Student: A pH electrode in ultrapure water is read against a reference electrode that sits in a concentrated KCl bridge. The water hardly conducts, so I expect the junction between the two liquids to add a voltage proportional to the water's resistivity. Why should it be a logarithm?

Lecturer: A voltage proportional to resistivity is what a fixed current would produce. We take a voltmeter that draws no current, and the voltage then comes from diffusion. Let the junction be a planar layer with the bridge at x = 0 and the sample at x = L, both liquids being uniform outside it. Each ion i has charge number z_i = +1 or −1, molar concentration c_i and molar conductivity λ_i. R is the gas constant, F the Faraday constant, T the temperature and φ the electric potential. The junction potential is defined as sample minus bridge:

E = φ(L) − φ(0).

We need three premises. First, the solution is ideal, isothermal and at rest, with constant λ_i and with diffusion coefficients given by the Nernst–Einstein relation, D_i = RTλ_i/F². Second, it is electroneutral and carries no current. Third, at every point of the layer it is a mixture of the two end solutions, which is Henderson's premise.

Student: You are calling concentrated KCl an ideal solution with constant mobilities. You haven't shown that.

Lecturer: It is a premise. The three together define a model electrolyte, and each result below is a statement about that model. By the first premise the flux of an ion obeys the Nernst–Planck equation,

J_i = −D_i [dc_i/dx + z_i c_i (F/RT) dφ/dx].   (1)

The current density is j = F Σ z_i J_i. Insert D_i, use z_i² = 1, and define two sums,

κ = Σ λ_i c_i,   g = Σ z_i λ_i c_i.

Here κ is the conductivity, and g is the cations' share of it minus the anions' share. The current density becomes

j = −(RT/F) dg/dx − κ dφ/dx.   (2)

The first term is carried by diffusion and the second by migration. Setting j = 0 gives

dφ/dx = −(RT/F) (1/κ) dg/dx.   (3)

Student: There is my resistivity, 1/κ, multiplying everything. And you can't integrate (3) without knowing the concentration profiles.

Lecturer: It multiplies dg/dx, and a salt's contributions to g and to κ are both proportional to its concentration. For the profiles we use the third premise. Label the bridge b and the sample s, and let u(x) be the fraction of sample in the mixture, rising from 0 to 1 across the layer. Then

c_i = c_i,b + u (c_i,s − c_i,b).

A mixture of two electroneutral solutions is electroneutral, so this respects the second premise. Since g and κ are linear in the concentrations,

g = g_b + u (g_s − g_b),   κ = κ_b + u (κ_s − κ_b).

Student: Why should the concentrations be straight lines in x?

Lecturer: They need not be. The premise is that all ions share the same function u(x), whatever its shape. In (3) we have (dg/dx) dx = (g_s − g_b) du, so the position drops out, and the thickness L with it:

E = −(RT/F) (g_s − g_b) ∫₀¹ du/[κ_b + u (κ_s − κ_b)].

For κ_s ≠ κ_b the integral equals ln(κ_s/κ_b)/(κ_s − κ_b). Inverting the argument of the logarithm absorbs the minus sign, and we obtain the Henderson equation,

E = (RT/F) P ln(κ_b/κ_s),   P = (g_b − g_s)/(κ_b − κ_s).   (4)

Student: Now put in pure water. Its ions are H⁺ and OH⁻, and if their conductivities differ widely they ought to dominate P.

Lecturer: Let us keep them and see. Pure water contains each at the same concentration c_w. With ρ for its resistivity,

κ_w = (λ_H + λ_OH) c_w = 1/ρ,   g_w = (λ_H − λ_OH) c_w.

Take the bridge to be this same water with KCl added at concentration c, which in an ideal solution leaves H⁺ and OH⁻ at c_w. Every mixture then has the ion product c_w², so the water equilibrium is satisfied throughout the layer. Define

Λ = λ_K + λ_Cl,   τ = (λ_K − λ_Cl)/(λ_K + λ_Cl).

The bridge has κ_b = Λc + κ_w and g_b = τΛc + g_w. The water terms cancel in both differences in (4), because ions without a concentration gradient carry no diffusion current. What remains is P = τΛc/(Λc) = τ, and the junction potential against pure water is

E_w = (RT/F) τ ln(1 + Λcρ).   (5)

Put y = Λcρ. The difference ln(1 + y) − ln y = ln(1 + 1/y) lies between 0 and 1/y. For y ≫ 1, therefore,

|E_w| ≈ (RT/F) [|λ_K − λ_Cl|/(λ_K + λ_Cl)] ln[c (λ_K + λ_Cl)/κ_w],   (6)

with an error smaller than (RT/F)|τ|/y. The sign follows from (5). If chloride is the more mobile ion, τ is negative and the water is negative with respect to the bridge. The field then holds Cl⁻ back and pushes K⁺ forward.

Student: The KCl concentration goes all the way to zero. Why doesn't the logarithm diverge?

Lecturer: Because H⁺ and OH⁻ remain in the denominator of (3). Let m = (1 − u)c be the local KCl concentration. Then g = τΛm + g_w and κ = Λm + κ_w, so

dφ = −(RT/F) τ dm/(m + m*),   m* = κ_w/Λ.   (7)

At m = m* the salt conducts as well as the water itself. For m ≫ m*, the right side is proportional to dm/m, and each tenfold dilution adds the same voltage. The whole remaining stretch, from m* down to zero, adds the finite amount (RT/F) τ ln 2. The logarithm in (6) thus counts the decades of dilution between c and m*.

The plot below follows the potential through the layer against the decades of dilution, for c = 3 mol/L, ρ = 18.2 MΩ cm, T = 298 K and the assumed conductivities λ_K = 73 and λ_Cl = 76 S cm²/mol. With KCl alone it would fall by 1.2 mV per decade without end. With the water's ions it leaves that line near m = m*, after 6.9 decades, and levels off at E_w = −8.23 mV.

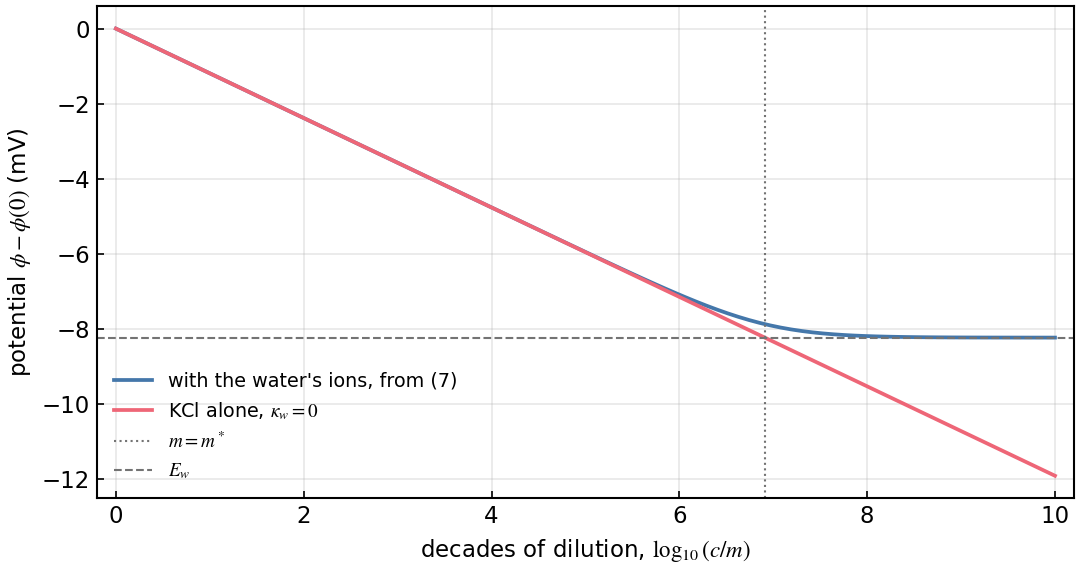

Student: But pure water at a given temperature has one resistivity. To speak of growth with resistivity you must add impurities, and they need not be KCl.

Lecturer: Then let the sample contain traces of any salts of univalent ions that leave H⁺ and OH⁻ at c_w. Suppose they add κ_t to its conductivity and g_t to its g. Its resistivity is ρ_s = 1/(κ_w + κ_t), which is at most ρ, and (4) gives

E_s = (RT/F) P ln(κ_b ρ_s),   P = (τΛc − g_t)/(Λc − κ_t).   (8)

Subtracting τ leaves P − τ = (τκ_t − g_t)/(Λc − κ_t). Each term of g_t is plus or minus the corresponding term of κ_t, so |g_t| ≤ κ_t. For κ_t < Λc it follows that

|P − τ| ≤ (1 + |τ|) κ_t/(Λc − κ_t).   (9)

When this bound is small compared with |τ|, the bridge sets the prefactor, and the sample enters through the logarithm of its resistivity. If the trace salt is itself KCl, then g_t = τκ_t and P = τ.

Student: I still don't see a pH error. I calibrate the electrode. Doesn't that remove the junction potential?

Lecturer: It removes the value that the junction potential had in the calibration standard. To see what is left we need a fourth premise, about the electrodes. The sensing electrode obeys the Nernst equation, so its terminal lies at φ(L) + (RT/F) ln a_H plus a constant. The activity a_H is the H⁺ concentration divided by 1 mol/L, and pH = −log₁₀ a_H. The reference terminal lies at φ(0) plus another constant. The cell voltage, sensing minus reference, is then

U = U° − N pH + E,   N = (RT/F) ln 10,   (10)

where U° is a constant. We calibrate in one standard of known pH₀, which gives a voltage U₀ and has a junction potential E₀. The meter uses the Nernst slope N and attributes any change of voltage to pH, so it displays

pH_read = pH₀ − (U − U₀)/N.

By (10), U − U₀ = −N (pH − pH₀) + E_s − E₀. The error of the reading is therefore

δ = pH_read − pH = −(E_s − E₀)/N.   (11)

As a model standard take the same water with KCl at a concentration c₀ below c. Its conductivity is κ₀ = Λc₀ + κ_w, and (8) with P = τ gives E₀ = (RT/F) τ ln(κ_b/κ₀). Insert this and (8) into (11), and write P as τ + (P − τ):

δ = −τ log₁₀(κ₀ρ_s) − (P − τ) log₁₀(κ_b ρ_s).   (12)

For pure water P = τ and ρ_s = ρ, so

δ_w = −τ log₁₀(1 + Λc₀ρ).   (13)

Student: The bridge concentration has vanished from (13), and in (5) raising it makes the potential larger. What does a concentrated bridge gain me?

Lecturer: Raising c shifts E_w and E₀ by the same amount, so that part cancels. The gain lies in the second term of (12), which depends on the identity of the sample's ions. By (9) it is bounded by a quantity that falls as (ln c)/c at large c. The first term survives however concentrated the bridge is. It changes by −τ for each tenfold rise in the sample's resistivity, and it vanishes if the two bridge ions are equally mobile.

Student: Then give me the size of it.

Lecturer: Take a bridge of 3 mol/L KCl against pure water of 18.2 MΩ cm at 298 K. For the model ions assume the round molar conductivities λ_K = 73, λ_Cl = 76, λ_H = 350 and λ_OH = 200, all in S cm²/mol, and assume a standard with c₀ = 0.1 mol/L. The numbers that follow belong to this model.

We have RT/F = 25.7 mV, N = 59.1 mV and τ = −0.0201. The salt in the bridge contributes Λc = 0.447 S/cm, against κ_w = 5.49 × 10⁻⁸ S/cm for the water. Their ratio is y = 8.14 × 10⁶, which corresponds to 6.91 decades of dilution down to m* = 3.69 × 10⁻⁷ mol/L. Equation (5) gives

E_w = −8.23 mV,

and (6) reproduces its magnitude to within 6.4 × 10⁻⁸ mV. In the standard the junction potential is E₀ = −1.76 mV, so calibration leaves E_w − E₀ = −6.47 mV. By (11), or directly by (13),

δ_w = +0.109.

The model water has c_w = 9.99 × 10⁻⁸ mol/L and a pH of 7.00, and the meter displays 7.11. If a trace of KCl lowers the resistivity tenfold, to 1.82 MΩ cm, (12) gives an error of 0.089. A factor of ten in resistivity has changed the reading by 0.020 pH unit.